\section*{Tunnel-oxide field at fixed threshold shift: limits and scaling}

\subsection*{1. Model, signs, result}

Planar stack: channel, tunnel oxide, trap layer, blocking oxide, metal gate. Premises:
\begin{itemize}
\item Injection is laterally uniform, so the electrostatics is one-dimensional.
\item The dielectrics are linear. Both oxides have relative permittivity $k_o$, the trap layer $k_n$.
\item The trap layer holds a frozen electron density $n(y)\ge 0$, with $y$ measured from the channel. There is no other charge in the dielectrics or at their interfaces.
\item Fields are positive when they point from gate to channel. A positive field pushes electrons towards the gate.
\end{itemize}

The drive is the gate voltage less the neutral flat-band voltage and the surface potential:
\begin{equation}
V=V_G-V_{FB}-\psi_s .
\label{drive}
\end{equation}
It is the potential drop across the dielectrics. Use the oxide-equivalent depth $z$, with $dz=(k_o/k(y))\,dy$. Layer thicknesses in $z$ are $t_t$, $w=(k_o/k_n)t_n$ and $t_b$, where $t_n$ is the physical trap-layer thickness. Their sum is
\begin{equation}
T=t_t+w+t_b .
\label{eot}
\end{equation}

Let $D(y)$ be the displacement towards the channel. Gauss's law gives $dD/dy=qn$, so $D$ grows towards the gate. Integrating $D/(k\varepsilon_0)$ across the stack and exchanging the order of integration,
\begin{equation}
V=E_tT+\frac{q}{k_o\varepsilon_0}\int n(y)\,[T-z(y)]\,dy .
\label{drop}
\end{equation}

Define threshold by a fixed surface potential and a fixed semiconductor charge. Then $E_t$ at threshold is the same in the neutral and the programmed cell, and the integral term in (\ref{drop}) is the threshold shift $\Delta V_T\equiv\Delta$. Hence
\begin{equation}
E_t=\frac{V-\Delta}{T}.
\label{et}
\end{equation}
The depth profile has dropped out: it acts on $E_t$ through $\Delta$.

The blocking field keeps one more moment. Let $N$ be the trapped electron number per area and $s$ the equivalent distance from the charge centroid to the gate. With $g=qN/(k_o\varepsilon_0)$,
\begin{equation}
\Delta=gs,\qquad E_b=E_t+g=\frac{V-\Delta}{T}+\frac{\Delta}{s},
\qquad t_b\le s\le t_b+w .
\label{eb}
\end{equation}

\subsection*{2. Dimensional analysis}

The quantities $E_b,V,\Delta,T,s$ are built from two dimensions, voltage and length. Three groups remain. For $V>0$ take
\begin{equation}
\delta=\frac{\Delta}{V},\qquad \sigma=\frac{s}{T},\qquad e_{t,b}=\frac{E_{t,b}T}{V}.
\end{equation}
Dimensional analysis allows $e_t(\delta,\sigma)$ and $e_b(\delta,\sigma)$. Equations (\ref{et}) and (\ref{eb}) fix them:
\begin{equation}
e_t=1-\delta,\qquad e_b=1+\delta\,\frac{1-\sigma}{\sigma}.
\label{groups}
\end{equation}
Thus $\partial e_t/\partial\sigma=0$, while $\partial e_b/\partial\sigma=-\delta/\sigma^2$. At fixed shift, moving the charge towards the gate raises the blocking field and leaves the tunnel field unchanged.

\subsection*{3. Shift and drive}

\textbf{Small shift, $\delta\ll1$.} Both fields tend to $V/T$. The corrections are linear and have opposite signs: $-\delta$ for $e_t$, $+\delta(1-\sigma)/\sigma$ for $e_b$. No higher orders follow.

\textbf{Large shift, $\delta\gg1$.} The charge term dominates the tunnel field, and for $\delta\gg\sigma/(1-\sigma)$ also the blocking field:
\begin{equation}
E_t=-\frac{\Delta}{T}\left(1-\frac1\delta\right),\qquad
E_b=\frac{\Delta(1-\sigma)}{s}\left(1+\frac{\sigma}{(1-\sigma)\delta}\right).
\end{equation}
The tunnel field now pushes electrons towards the channel.

\textbf{Crossovers.} Drive and charge terms have equal size at
\begin{equation}
\Delta_t=V,\qquad \Delta_b=V\,\frac{\sigma}{1-\sigma}.
\label{cross}
\end{equation}
At $\Delta_t$ they cancel and $E_t$ changes sign. At $\Delta_b$ they add and $E_b$ is twice $V/T$. The first crossover is independent of thickness and centroid. The second depends on $\sigma$.

\textbf{Zero drive.} At $V=0$ the fields are $E_t=-\Delta/T$ and $E_b=\Delta(1-\sigma)/s$, with opposite directions. A small drive adds $V/T$ to each.

\subsection*{4. Centroid}

\textbf{Charge near the gate, $\sigma\to0$.} From (\ref{groups}), $e_b=\delta/\sigma+(1-\delta)$. The leading term diverges because a fixed shift then needs a charge $g=\Delta/s$ that diverges.

\textbf{Charge near the channel, $\eta=1-\sigma\to0$.}
\begin{equation}
e_b=1+\delta\eta+\delta\eta^2+O(\eta^3).
\end{equation}
The blocking field loses its dependence on the shift.

\textbf{Crossover.} The two terms of $e_b$ in (\ref{groups}) are equal at $\sigma=\delta/(1+\delta)$, which is the second condition in (\ref{cross}) solved for $\sigma$.

\subsection*{5. Layer thickness at fixed drive and shift}

Pick any layer, with equivalent thickness $u$, and call the rest $r=T-u$. Then
\begin{equation}
E_t=\frac{V-\Delta}{u+r}=
\begin{cases}
\dfrac{V-\Delta}{r}\left(1-\dfrac ur+\dots\right), & u\ll r,\\[2ex]
\dfrac{V-\Delta}{u}\left(1-\dfrac ru+\dots\right), & u\gg r.
\end{cases}
\label{layer}
\end{equation}
The crossover is $u=r$, where $E_t$ has half its value at $u=0$. With $x=u/r$ or $x=r/u$, the dots stand for $x^2/(1+x)$.

The three layers enter $E_t$ symmetrically. A nanometre of equivalent thickness has the same effect in any of them. The trap-layer permittivity enters through $w$: for $k_n\to\infty$, $w\to0$ and the first line of (\ref{layer}) applies with $u=w$.

\subsection*{6. Thickness at fixed charge}

Fixed charge is a different experiment, because $\Delta$ now varies with the stack. Hold $V$, $g$ and the centroid depth $\bar z=T-s$, and vary the blocking thickness:
\begin{equation}
E_t=\frac{V-g(T-\bar z)}{T}=-g+\frac{V+g\bar z}{T}.
\label{fixedq}
\end{equation}

\textbf{Thick stack.} $E_t\to-g$. The leading correction is $(V+g\bar z)/T$, and the series ends there.

\textbf{Thin blocking side, $s\to0$, for a charge sheet at $\bar z$.}
\begin{equation}
E_t=\frac{V}{\bar z}-\left(\frac{V}{\bar z^2}+\frac{g}{\bar z}\right)s+O(s^2).
\end{equation}

\textbf{Crossover.} The field vanishes at
\begin{equation}
T_0=\bar z+\frac Vg .
\label{tzero}
\end{equation}
At this thickness $s=V/g$, so $\Delta=V$, in agreement with (\ref{cross}).

At fixed $T$ and fixed charge the centroid does matter: $\partial E_t/\partial s=-g/T$. This dependence runs through $\Delta=gs$ and disappears once the shift is held.

\subsection*{7. Fixed gate voltage}

In (\ref{drive}) the surface potential responds to the field. Let the semiconductor be in equilibrium, with $\psi_s(E_t)$ increasing and $\psi_s(0)=0$. Then
\begin{equation}
E_tT+\psi_s(E_t)=V_G-V_{FB}-\Delta .
\label{self}
\end{equation}
The left side increases with $E_t$, so there is at most one root, and it depends on $V_G-\Delta$. The profile stays absent. Differentiating at fixed $V_G$, with the length $\lambda=d\psi_s/dE_t$,
\begin{equation}
\frac{dE_t}{d\Delta}=-\frac1{T+\lambda}.
\label{slope}
\end{equation}

\begin{itemize}
\item Stiff surface potential, $\lambda\ll T$: slope $-(1/T)(1-\lambda/T+\dots)$.
\item Soft surface potential, $\lambda\gg T$: slope $-(1/\lambda)(1-T/\lambda+\dots)$.
\item Crossover $\lambda=T$: half the slope found at fixed drive.
\end{itemize}

The sign change also moves. At $E_t=0$ the surface potential is zero, so (\ref{self}) gives $\Delta=V_G-V_{FB}$ in place of $\Delta=V$. The gate then sits at the flat-band voltage of the programmed cell.

\subsection*{8. Numbers: read bias on a programmed cell}

Model cell at $V_G=5$~V. Assumed parameters:
\begin{itemize}
\item shift $\Delta=3$~V, flat-band voltage $V_{FB}=-0.8$~V, surface potential at read $\psi_s=1.0$~V;
\item tunnel oxide 4~nm, trap layer 6~nm (physical), blocking oxide 8~nm;
\item relative permittivities $k_o=3.9$ and $k_n=7.8$.
\end{itemize}
All values below belong to this model.

\textbf{Tunnel field.} The drive is $V=4.80$~V. The trap layer counts as $w=3$~nm, so $T=15$~nm. Equation (\ref{et}) gives
\begin{equation}
E_t=0.120\ \mathrm{V/nm}.
\end{equation}
Here $\Delta<V$, so the field pushes trapped electrons towards the gate.

\textbf{Blocking field.} It needs the centroid. Three positions at the same shift:

\begin{center}
\begin{tabular}{lcccc}
Charge centroid & $s$ (nm) & $N$ (nm$^{-2}$) & $E_t$ (V/nm) & $E_b$ (V/nm)\\
\hline
blocking interface & 8 & 0.0808 & 0.120 & 0.495\\
middle of trap layer & 9.50 & 0.0681 & 0.120 & 0.436\\
tunnel interface & 11 & 0.0588 & 0.120 & 0.393
\end{tabular}
\end{center}

\textbf{Crossovers in shift.} At fixed drive $E_t$ changes sign at $\Delta_t=4.80$~V. At fixed gate voltage it does so at 5.80~V. For a mid-layer centroid, $\sigma=0.633$ and $\Delta_b=8.29$~V. The model cell lies below all three.

The sign change of $E_t$ at $\Delta_t=V$ is seen when both fields are plotted against the shift, at fixed drive $V=4.80$~V and with the layer thicknesses of the model cell, so $T=15$~nm. One falling line gives the tunnel field for all three centroids of the table. The blocking field starts from the same value $V/T$ and splits into three rising lines, the steepest for charge at the blocking interface.

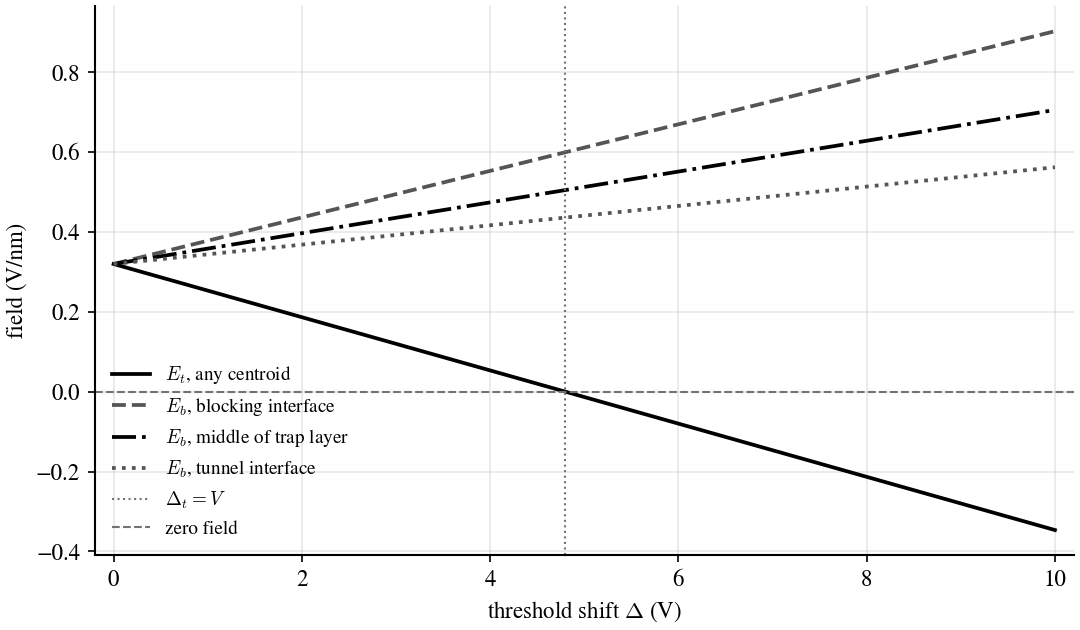

\textbf{Layers.} The first-order forms of (\ref{layer}), with the small-$u$ line for the first two rows and the large-$u$ line for the third:

\begin{center}
\begin{tabular}{lcccc}
Layer & $u$ (nm) & $r$ (nm) & first order (V/nm) & full $E_t$ (V/nm)\\
\hline
tunnel oxide & 4 & 11 & 0.104 & 0.120\\
trap layer & 3 & 12 & 0.113 & 0.120\\
blocking oxide & 8 & 7 & 0.0281 & 0.120
\end{tabular}
\end{center}

The blocking oxide is past its crossover, the other two layers are below theirs. The remainder $x^2/(1+x)$ grows with $x$, which reaches 0.875 for the blocking oxide. There the full expression is needed.

\textbf{Fixed charge.} For the mid-layer centroid, $g=0.316$~V/nm and $\bar z=5.50$~nm. If the blocking oxide is thickened at this charge and drive, (\ref{tzero}) puts the sign change at $T_0=20.7$~nm. At fixed shift no thickness produces one.

\textbf{Fixed gate voltage.} With an assumed $\lambda=1$~nm, (\ref{slope}) lowers $E_t$ at the rate 0.0625~V/nm per volt of added shift. At fixed drive the rate is 0.0667~V/nm per volt.